# Faddeev equation at resonance and the Efimov exponent, for Cs–Cs–Li

## 1. Premises and conventions

I consider three particles in their centre-of-mass frame. Particles 1 and 2 are identical bosons of mass $M$, and particle 3 has mass $m$. I set $\hbar=1$ until the last section and normalise plane waves as $\langle\mathbf k|\mathbf k'\rangle=(2\pi)^3\delta(\mathbf k-\mathbf k')$.

I treat two cases together and label them by an integer $\lambda$:

- $\lambda=1$: the pairs (1,3) and (2,3) interact, and the pair (1,2) does not.
- $\lambda=2$: all three particles are identical bosons, so $m=M$, and all three pairs interact.

Each interacting pair has the same s-wave contact interaction with scattering length $a$. I take $1/a\le 0$ and set $1/a=0$, the resonance, from section 6 on. I look for bound states with $E<0$ and zero total angular momentum.

The reduced mass of an interacting pair and a mass angle $\theta$ are
$$\mu=\frac{Mm}{M+m},\qquad \sin\theta=\frac{M}{M+m},\qquad 0<\theta<\frac{\pi}{2}.$$

## 2. Kinetic energy

With $\mathbf p_3=-\mathbf p_1-\mathbf p_2$ the kinetic energy is
$$K=\frac{p_1^2+p_2^2}{2M}+\frac{(\mathbf p_1+\mathbf p_2)^2}{2m}=\frac{p_1^2+p_2^2}{2\mu}+\frac{\mathbf p_1\cdot\mathbf p_2}{m}.$$
Since $\mu/m=\sin\theta$, this is
$$K=\frac{p_1^2+p_2^2+2\sin\theta\,\mathbf p_1\cdot\mathbf p_2}{2\mu}.$$

The relative momentum of particles 2 and 3 is
$$\mathbf k_1=\frac{m\mathbf p_2-M\mathbf p_3}{M+m}=\mathbf p_2+\sin\theta\,\mathbf p_1 .$$
Completing the square therefore gives
$$K=\frac{k_1^2+p_1^2\cos^2\theta}{2\mu}.$$
An interaction in the pair (2,3) conserves $\mathbf p_1$. The energy left for the relative motion of that pair is
$$\varepsilon=E-\frac{p_1^2\cos^2\theta}{2\mu}=-\frac{\kappa(p_1)^2}{2\mu},\qquad \kappa(p)=\sqrt{p^2\cos^2\theta-2\mu E}.$$

## 3. The two-body T-matrix

I regularise the contact interaction as a separable potential,
$$\langle\mathbf k|V|\mathbf k'\rangle=g\,\chi(k)\chi(k'),$$
where $\chi(k)=1$ for $k<\Lambda$ and zero otherwise. The ladder equation $T=V+VG_0T$ is solved by $\langle\mathbf k|T|\mathbf k'\rangle=\chi(k)\,t(\varepsilon)\,\chi(k')$. Inserting this form gives $t=g+gIt$, where
$$I=\int\frac{d^3k}{(2\pi)^3}\frac{\chi(k)^2}{\varepsilon-k^2/2\mu}.$$
With $\varepsilon=-\kappa^2/2\mu$ it follows that
$$\frac1t=\frac1g+2\mu\int_{k<\Lambda}\frac{d^3k}{(2\pi)^3}\frac{1}{k^2+\kappa^2}
=\frac1g+\frac{\mu}{\pi^2}\left[\Lambda-\kappa\arctan\frac{\Lambda}{\kappa}\right].$$

My convention for the scattering amplitude is $f=-\mu t/(2\pi)$, with $f\to-a$ at zero energy. This fixes $1/t(0)=\mu/(2\pi a)$, hence
$$\frac1g=\frac{\mu}{2\pi a}-\frac{\mu\Lambda}{\pi^2}.$$
The cutoff term cancels in $1/t$:
$$\frac1t=\frac{\mu}{2\pi a}-\frac{\mu}{\pi^2}\,\kappa\arctan\frac{\Lambda}{\kappa}.$$
Letting $\Lambda\to\infty$ at fixed $a$ makes the arctangent $\pi/2$, so
$$t=-\frac{2\pi}{\mu}\,\frac{1}{\kappa-1/a}.$$
For $m=M$ I have $2\mu=m$ and $\cos^2\theta=3/4$. The denominator is then $-1/a+\sqrt{3p^2/4-mE}$.

## 4. Faddeev decomposition

Let $V_i$ be the interaction in the pair that excludes particle $i$, and let $G_0=(E-K)^{-1}$. A bound state satisfies $\psi=G_0\sum_iV_i\psi$. I define the components
$$\psi_i=G_0V_i\psi,\qquad \psi=\sum_i\psi_i .$$
Moving the $\psi_i$ term to the left gives
$$(1-G_0V_i)\psi_i=G_0V_i\sum_{j\ne i}\psi_j .$$

The inverse of $1-G_0V_i$ exists if $1-gI\neq0$, which for $g\ne0$ means $1/t\ne0$. For $1/a\le0$ and $\kappa>0$ the regularised expression for $1/t$ is strictly negative, so the inverse exists. Since $(1-G_0V_i)G_0=G_0(1-V_iG_0)$,
$$(1-G_0V_i)^{-1}G_0V_i=G_0(1-V_iG_0)^{-1}V_i=G_0T_i .$$
The Faddeev equations are therefore
$$\psi_i=G_0T_i\sum_{j\neq i}\psi_j .$$

The separable form of $T_i$ implies
$$\psi_i=\frac{\chi(k_i)F_i(p_i)}{E-K}.$$
Boson symmetry makes the functions $F_i$ equal, and I call them $F$. I now define the zero-range model by setting $\chi\to1$ and using the limiting $t$.

For $i=1$, the integration over $\mathbf k_1$ at fixed $\mathbf p_1$ becomes an integration over $\mathbf p_2$ with unit Jacobian. The component $\psi_2$ contributes one exchange term. If $\lambda=2$, the component $\psi_3$ contributes a second one. For equal masses $K$ is symmetric in $\mathbf p_2$ and $\mathbf p_3$, so the substitution $\mathbf p_2\to-\mathbf p_1-\mathbf p_2$ turns the second term into the first. In both cases
$$F(p)=\lambda\,t\int\frac{d^3q}{(2\pi)^3}\frac{F(q)}{E-K(\mathbf p,\mathbf q)} .$$
The minus sign of $t$ and that of $E-K=-(K-E)$ cancel. After inserting $K$ I have
$$\left[\kappa(p)-\frac1a\right]F(p)=4\pi\lambda\int\frac{d^3q}{(2\pi)^3}\frac{F(q)}{p^2+q^2+2\sin\theta\,\mathbf p\cdot\mathbf q-2\mu E}.$$

## 5. Radial equation

For zero angular momentum $F$ depends on $q$ alone. The angular integral is
$$2\pi\int_{-1}^{1}\frac{dx}{A+Bx}=\frac{2\pi}{B}\ln\frac{A+B}{A-B},$$
with $A=p^2+q^2-2\mu E$ and $B=2pq\sin\theta$. The prefactor is $4\pi\cdot2\pi/(2\pi)^3=1/\pi$. The result is the Skorniakov–Ter-Martirosian equation
$$\left[\kappa(p)-\frac1a\right]F(p)=\frac{\lambda}{2\pi p\sin\theta}\int_0^\infty dq\,q\,F(q)\,
\ln\frac{p^2+q^2+2pq\sin\theta-2\mu E}{p^2+q^2-2pq\sin\theta-2\mu E}.$$

## 6. Power solutions at resonance

I set $1/a=0$ and first take $E=0$, so that $\kappa(p)=p\cos\theta$. With $\varphi(p)=p^2F(p)$ and $2\sin\theta\cos\theta=\sin2\theta$,
$$\varphi(p)=\frac{\lambda}{\pi\sin2\theta}\int_0^\infty\frac{dq}{q}\,\varphi(q)\ln\frac{p^2+q^2+2pq\sin\theta}{p^2+q^2-2pq\sin\theta}.$$
The kernel depends on $q/p$ alone. I try $\varphi=p^{is}$ with real $s$ and substitute $q=pe^y$. Dividing the numerator and denominator of the logarithm by $2pq$ produces the even function
$$L(y)=\ln\frac{\cosh y+\sin\theta}{\cosh y-\sin\theta}.$$
The odd part of $e^{isy}$ drops out, and the condition on $s$ is
$$1=g_\lambda(s),\qquad g_\lambda(s)=\frac{\lambda}{\pi\sin2\theta}\,J(s),\qquad J(s)=\int_{-\infty}^{\infty}dy\,\cos(sy)\,L(y).$$

## 7. The integral $J$

I need, for $0<\beta<\pi$ and $s>0$,
$$C(\beta)=\int_{-\infty}^\infty\frac{\cos(sy)}{\cosh y+\cos\beta}\,dy .$$
I integrate $e^{isz}/(\cosh z+\cos\beta)$ around the rectangle with horizontal sides on $\operatorname{Im}z=0$ and $\operatorname{Im}z=2\pi$. The vertical sides vanish as they move to infinity, because $\lvert\cosh z\rvert$ grows exponentially there. The upper side is $-e^{-2\pi s}$ times the lower one.

The poles inside are $z=i(\pi\pm\beta)$. Their residues are $e^{isz}/\sinh z$, with $\sinh[i(\pi\pm\beta)]=\mp i\sin\beta$. Hence
$$(1-e^{-2\pi s})\,C(\beta)=\frac{2\pi}{\sin\beta}\,e^{-\pi s}\left(e^{\beta s}-e^{-\beta s}\right),
\qquad C(\beta)=\frac{2\pi\sinh(\beta s)}{\sin\beta\,\sinh(\pi s)} .$$

Next I differentiate $J$ with respect to $\theta$. The integrand and its derivative fall as $e^{-|y|}$, uniformly on closed subintervals of $0\le\theta<\pi/2$, so differentiation under the integral is allowed:
$$\frac{\partial J}{\partial\theta}=\cos\theta\int_{-\infty}^{\infty}dy\,\cos(sy)\left[\frac1{\cosh y+\sin\theta}+\frac1{\cosh y-\sin\theta}\right].$$
The two terms are $C(\pi/2-\theta)$ and $C(\pi/2+\theta)$, and $\sin\beta=\cos\theta$ in both. Therefore
$$\frac{\partial J}{\partial\theta}=\frac{2\pi}{\sinh\pi s}\left[\sinh\left(\tfrac{\pi}{2}-\theta\right)s+\sinh\left(\tfrac{\pi}{2}+\theta\right)s\right]
=\frac{2\pi\cosh(\theta s)}{\cosh(\pi s/2)} .$$
Here I used $\sinh\pi s=2\sinh(\pi s/2)\cosh(\pi s/2)$. Since $L=0$ at $\theta=0$, integration from zero gives
$$J(s)=\frac{2\pi\sinh(\theta s)}{s\cosh(\pi s/2)} .$$
The condition $g_\lambda(s)=1$ becomes
$$\boxed{\,s\cosh\frac{\pi s}{2}=\frac{2\lambda}{\sin2\theta}\,\sinh(\theta s),\qquad s>0\,}$$
Multiplication by $s$ has added the root $s=0$, which I exclude because $g_\lambda(0)\ne1$, as shown next.

## 8. One positive root

At the origin $g_\lambda(0)=2\lambda\theta/\sin2\theta>1$, since $\sin x<x$ for $x>0$ and $\lambda\ge1$. At large $s$ the function goes to zero, because $\theta<\pi/2$. Its logarithmic slope is
$$s\,\frac{d\ln g_\lambda}{ds}=\theta s\coth(\theta s)-1-\frac{\pi s}{2}\tanh\frac{\pi s}{2}.$$
The function $x\coth x$ increases for $x>0$, because its derivative is $(\sinh2x-2x)/(2\sinh^2x)>0$. Replacing $\theta$ by $\pi/2$ therefore bounds the slope from above:
$$s\,\frac{d\ln g_\lambda}{ds}<\frac{\pi s}{2}\left[\coth\frac{\pi s}{2}-\tanh\frac{\pi s}{2}\right]-1=\frac{\pi s}{\sinh\pi s}-1<0 .$$
So $g_\lambda$ decreases strictly and crosses 1 at one positive value, $s_0$. Since $g_\lambda$ is even, its real crossings are $\pm s_0$, and both are simple. The power solutions with real $s$ are $F\propto p^{-2\pm is_0}$.

For three identical bosons $\lambda=2$, $\theta=\pi/6$ and $\sin2\theta=\sqrt3/2$. The condition reads
$$s\cosh\frac{\pi s}{2}=\frac{8}{\sqrt3}\sinh\frac{\pi s}{6},$$
and its root is $s_0=$ 1.00624.

## 9. Finite binding energy and the geometric spectrum

To connect the exponent with bound states I keep $1/a=0$ and restore $E<0$. Let $Q=\sqrt{-2\mu E}$. I substitute
$$p\cos\theta=Q\sinh\xi,\qquad q\cos\theta=Q\sinh\eta,$$
so that $\kappa(p)=Q\cosh\xi$. The numerator of the logarithm, multiplied by $\cos^2\theta/Q^2$, factorises:
$$\sinh^2\xi+\sinh^2\eta+2\sin\theta\sinh\xi\sinh\eta+\cos^2\theta
=[\cosh(\xi+\eta)-\sin\theta]\,[\cosh(\xi-\eta)+\sin\theta].$$
This follows from $\cosh(\xi+\eta)\cosh(\xi-\eta)=1+\sinh^2\xi+\sinh^2\eta$ and $\cosh(\xi+\eta)-\cosh(\xi-\eta)=2\sinh\xi\sinh\eta$. The denominator follows by reversing the sign of $\sin\theta$. The logarithm is thus $L(\xi-\eta)-L(\xi+\eta)$.

I define $h(\xi)=p\cosh\xi\,F(p)$ and use $dq=Q\cosh\eta\,d\eta/\cos\theta$. The radial equation becomes
$$h(\xi)=\frac{\lambda}{\pi\sin2\theta}\int_0^\infty d\eta\,h(\eta)\,[L(\xi-\eta)-L(\xi+\eta)].$$
Extending $h$ as an odd function gives a convolution:
$$h(\xi)=\frac{\lambda}{\pi\sin2\theta}\int_{-\infty}^{\infty}d\eta\,L(\xi-\eta)\,h(\eta).$$
Its Fourier transform is $[1-g_\lambda(s)]\hat h(s)=0$. I require $h$ to be bounded. Then $\hat h$ is supported at the simple zeros $\pm s_0$, and the odd solution is, up to normalisation,
$$h(\xi)=\sin(s_0\xi),\qquad F(p)=\frac{\sin(s_0\xi)}{p\cosh\xi},\qquad \xi=\operatorname{arsinh}\frac{p\cos\theta}{Q}.$$
At large $q$ the radial integrand is bounded by a constant times $q^{-2}$, so the zero-range integral converges.

This solution exists for every $Q>0$. The zero-range equation with $a$ alone therefore does not select discrete energies, and one further premise is needed. For $p\gg Q$ I have $\xi\to\ln(2p\cos\theta/Q)$ and
$$p^2F(p)\to\frac{Q}{\cos\theta}\,\sin\left(s_0\ln\frac{2p\cos\theta}{Q}\right).$$
I assume that short-distance physics fixes the phase of this oscillation independently of energy, in the form $\sin[s_0\ln(p/\Lambda_*)]$ up to a constant factor. The two phases must differ by an integer multiple of $\pi$:
$$s_0\ln\frac{2\Lambda_*\cos\theta}{Q_n}=n\pi,\qquad Q_n=2\Lambda_*\cos\theta\;e^{-n\pi/s_0}.$$
The admitted integers are those for which $Q_n$ lies well below the momenta at which the phase is fixed. They extend to $n\to\infty$, so the levels accumulate at $E=0$.

Apart from normalisation, $F$ depends on $p/Q_n$ alone, and $K-E$ scales as $Q_n^2$ when all momenta scale with $Q_n$. Neighbouring wave functions are therefore rescaled copies of each other, with
$$\frac{\text{length}_{n+1}}{\text{length}_n}=e^{\pi/s_0},\qquad \frac{E_n}{E_{n+1}}=e^{2\pi/s_0}.$$
For three identical bosons these ratios are 22.7 and 515.

## 10. Numerical illustration: Cs–Cs–Li

I model Cs–Cs–Li with mass ratio $M/m=$ 22. The two heavy particles are identical bosons, both Cs–Li pairs are at resonance, and the Cs–Cs pair does not interact. This is the case $\lambda=1$. The mass angle is $\theta=\arcsin[M/(M+m)]=$ 1.275 rad, and the condition to solve is
$$s\cosh\frac{\pi s}{2}=\frac{2}{\sin2\theta}\sinh(\theta s).$$
Its positive root is $s_0=$ 1.979. The length ratio is $e^{\pi/s_0}=$ 4.89, and the energy ratio is $e^{2\pi/s_0}=$ 23.9.

To turn the ratios into a ladder, I take a light mass of 6 amu and assume that one level, labelled $n=0$, has $1/Q_0=$ 20 nm. I also assume that this level satisfies the short-distance premise of section 9. With $\hbar$ restored, $E_n=-\hbar^2Q_n^2/(2\mu)$, and the model gives:

| $n$ | $1/Q_n$ (nm) | $-E_n$ (meV) |
|---|---|---|
| 0 | 20 | 9.10 × 10⁻⁶ |
| 1 | 97.8 | 3.80 × 10⁻⁷ |
| 2 | 479 | 1.59 × 10⁻⁸ |

The absolute lengths and energies follow from the assumed $Q_0$. The ratios between rows follow from the mass ratio and the resonance condition.

The mass ratio $M/m$ is varied in the plot of the length ratio $e^{\pi/s_0}$, with $\lambda=1$ and $1/a=0$ held fixed. The length ratio falls steeply as $M/m$ grows from equal masses, and reaches 4.89 at the Cs–Cs–Li value $M/m=$ 22, marked by the vertical line. Neighbouring levels thus lie closer together on a logarithmic scale the heavier the two bosons are relative to the third particle.

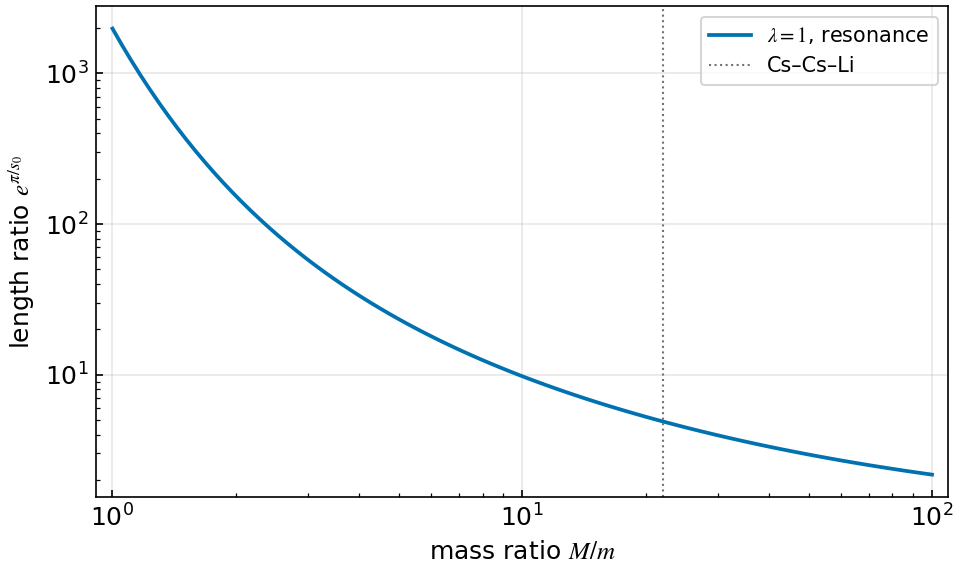

